Lecturer: Here is the problem. Si ions fall at normal incidence on GaAs with a dose D = 10¹³ cm⁻². The depth x is measured from the flat surface, y runs across the edge of a resist mask, and z runs along it. The resist covers y > 0 and has a vertical wall at y = 0. We assume that it is opaque: an ion that strikes it does not reach the GaAs, not even through the side wall. The ions are independent, and they stay where they stop.

We also assume that an ion entering at (y′, z′) comes to rest with the probability density f(x) g(y − y′) g(z − z′), the same for every entry point, where

f(x) = φ((x − Rp)/σ)/σ,  g(u) = φ(u/s)/s,  φ(t) = exp(−t²/2)/√(2π).

The assumed parameters are a projected range Rp = 120 nm, a depth standard deviation σ = 40 nm and a lateral standard deviation s = 50 nm, independent of depth. All results belong to this model. The part of f at x < 0 counts as ions lost through the surface.

(a) Derive the Si concentration C(x, y) and evaluate it near the edge at the depth Rp.

(b) Find how far the contour C* = 2 × 10¹⁶ cm⁻³ reaches under the resist.

(c) Find the number of Si atoms under the resist per unit length of edge.

(d) A Monte Carlo run launches N ions uniformly over the strip −W < y′ < 0, with W = 250 nm, and samples the same point response. It counts them in square cells of side h = 10 nm in the (x, y) plane. What N gives a relative standard deviation ε = 5 % in the cell centred on the tip of that contour?

Student: If the resist is opaque, why should there be any Si under it?

Lecturer: The mask restricts where ions enter, and g moves them sideways afterwards. An open surface element receives D dy′ dz′ ions, and the contributions add. The integral of g over z′ is 1, which leaves

C(x, y) = D f(x) ∫ g(y − y′) dy′, with y′ from −∞ to 0.

Substitute t = (y − y′)/s. The limit y′ = 0 becomes t = y/s, the limit y′ = −∞ becomes t = +∞, and the minus sign in dy′ = −s dt reverses their order. Write Q(t) for the integral of φ from t to ∞. Since erfc(v) is 2/√π times the integral of exp(−r²) from v to ∞, we have Q(t) = ½ erfc(t/√2), and

C(x, y) = D f(x) Q(y/s) = [D f(x)/2] erfc(y/(√2 s)).

D is in cm⁻², f is in cm⁻¹ and Q is a pure number, so C is in cm⁻³. Far into the opening Q tends to 1 and C to the open-area value D f(x). Far under the resist C tends to zero.

Student: But erfc(0) = 1, so you get half the open-area value at the edge, at every depth. That looks like an accident of the Gaussian.

Lecturer: It follows from symmetry. Replace f(x) g(u) by any response k(x, u) that is even in the lateral displacement u and integrates over u to f(x). A point in the open area collects displacements of both signs. A point at y = 0 collects the positive ones, which carry half of the integral. Hence C(x, 0) = D f(x)/2 for any such response.

For our numbers, the open-area peak at x = Rp is

C₀ = D/(√(2π) σ) = (10¹³ cm⁻²)/(√(2π) × 4.00 × 10⁻⁶ cm) = 9.97 × 10¹⁷ cm⁻³.

At that depth C = C₀ Q(y/s), which gives

at y = −s: 8.39 × 10¹⁷ cm⁻³,
at y = 0: 4.99 × 10¹⁷ cm⁻³,
at y = s: 1.58 × 10¹⁷ cm⁻³,
at y = 2s: 2.27 × 10¹⁶ cm⁻³.

Student: For (b) I would just answer s. It is the one lateral length in the problem.

Lecturer: It sets the scale, but the multiple depends on the concentration you ask about. On the contour, Q(y/s) = C*/(D f(x)). Because Q decreases, y is largest where f is largest, at x = Rp. The tip therefore lies at y* = s t*, where

Q(t*) = C*/C₀ = (2 × 10¹⁶ cm⁻³)/(9.97 × 10¹⁷ cm⁻³) = 0.0201.

Solving numerically gives t* = 2.053, so

y* = 50 nm × 2.053 = 103 nm.

Student: Then twice the dose should push it twice as far.

Lecturer: Twice the dose halves the required Q. The root moves to 2.325 and the tip to 116 nm, a gain of 14 nm.

The position y runs from the opening to well under the resist in the figure, which shows C at the depth Rp for D = 10¹³ cm⁻² and for twice that dose, with σ = 40 nm and s = 50 nm held fixed. On the logarithmic axis, doubling the dose lifts the whole profile by the same amount. Under the resist the profile falls so steeply that its crossing with C* moves only from 103 nm to 116 nm.

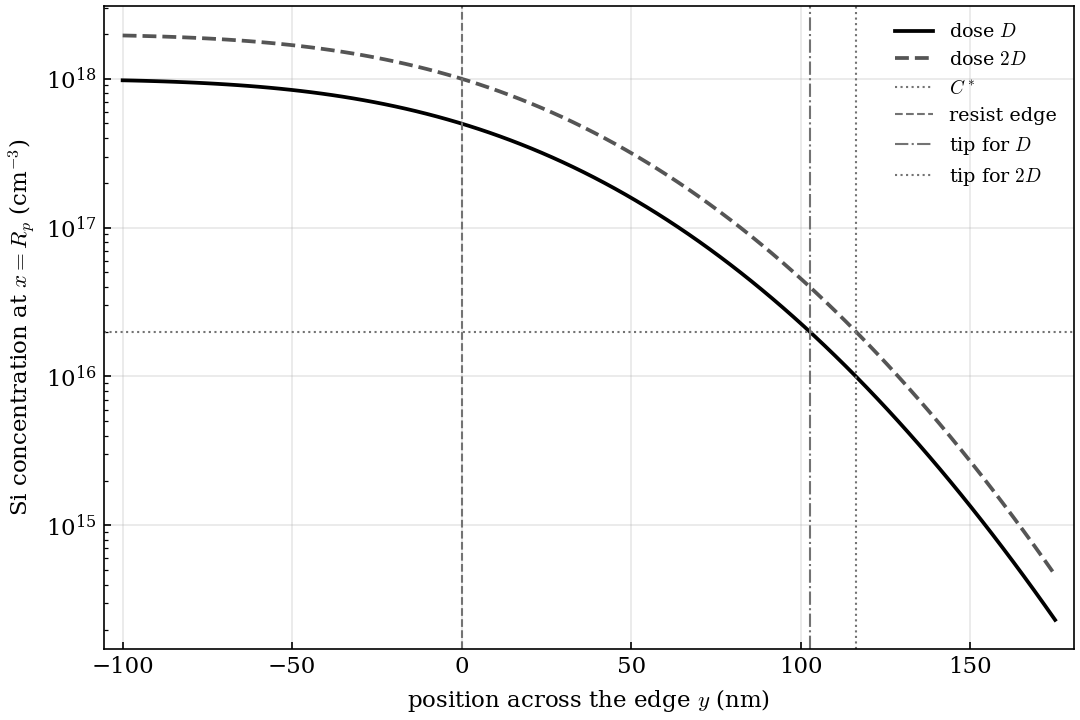

For (c) we need an integral of Q. Define H(t) = φ(t) − t Q(t). With φ′ = −tφ and Q′ = −φ we find H′ = −Q. Since H vanishes at infinity, H(t) is the integral of Q from t to ∞, and H(0) = 1/√(2π). The integral of f over x > 0 is the retained fraction η = Q(−Rp/σ) = 0.9987. Integrating C over x > 0 and y > 0 gives the number per unit length of edge:

Λ = η D s/√(2π) = 0.9987 × (10¹³ cm⁻²) × (5.00 × 10⁻⁶ cm)/√(2π) = 1.99 × 10⁷ cm⁻¹.

Student: You have put atoms under the resist without adding any dose. Where do they come from?

Lecturer: From the open side. Because φ is even, 1 − Q(−t) = Q(t). The deficit below D f(x) at a distance outside the edge thus equals the concentration at the same distance inside, and the open side lacks the same Λ.

Student: Then (d) is flawed. The formula has an infinite opening, while the run has a strip, and a cell count is not a point value.

Lecturer: We can calculate both differences. Starting the y′ integral at −W gives

C_W(x, y) = D f(x) [Q(y/s) − Q((y + W)/s)].

With w = W/s, the strip lowers the concentration at the tip by the fraction Q(t* + w)/Q(t*) = 4.4 × 10⁻¹¹.

Now let p be the probability that one launched ion stops in our cell. It is the product of a depth factor Px and a lateral factor Py. Integrating f from Rp − h/2 to Rp + h/2 gives

Px = erf(h/(2√2 σ)) = 0.0995, with erf = 1 − erfc.

The entry points have the density 1/W, so Py is the bracket in C_W, divided by W and integrated from y* − h/2 to y* + h/2. With b = h/(2s),

Py = (s/W) [H(t* − b) − H(t* + b) − H(t* + w − b) + H(t* + w + b)] = 8.09 × 10⁻⁴.

Thus p = Px Py = 8.05 × 10⁻⁵. Each launched ion stands for DW/N atoms per unit length of edge, so a count n estimates the concentration as

Ĉ = D W n/(N h²).

For independent ions n is binomial, with mean Np and variance Np(1 − p). The relative standard deviation of Ĉ is therefore √((1 − p)/(Np)). Setting it equal to ε gives

N = (1 − p)/(p ε²) = 4.97 × 10⁶,

of which on average 400 stop in the cell.

Student: And with still more ions the estimate converges to C*?

Lecturer: It converges to its mean, which is the cell average of C_W:

D W p/h² = 2.011 × 10¹⁶ cm⁻³.

This exceeds C* by 0.57 %, whatever N is. To see why, expand C about the cell centre. The odd terms average to zero, and the squared offset in each direction averages to h²/12. To order h² the cell average thus exceeds C by (h²/24)(∂²C/∂x² + ∂²C/∂y²). At the tip f″/f = −1/σ² and Q″ = t* φ(t*), so the relative offset is

(h²/24) [t* φ(t*)/(s² Q(t*)) − 1/σ²] = 0.57 %.

Student: Then I would halve the cell side.

Lecturer: To leading order that divides the offset by four. But to the same order p = C* h²/(DW), so you need four times as many ions for the same ε, and the offset is already smaller than ε.

Student: What I want is the position of the contour. How much does the noise move it?

Lecturer: At the tip, ∂(ln C)/∂y = −φ(t*)/(s Q(t*)). To first order, a relative error ε in the concentration there displaces the contour by

δy = ε s Q(t*)/φ(t*) = 1.0 nm.

In this model the contour reaches 103 nm under the resist, and with 4.97 × 10⁶ ions the noise in the cell at its tip corresponds to a standard deviation of 1.0 nm in that position.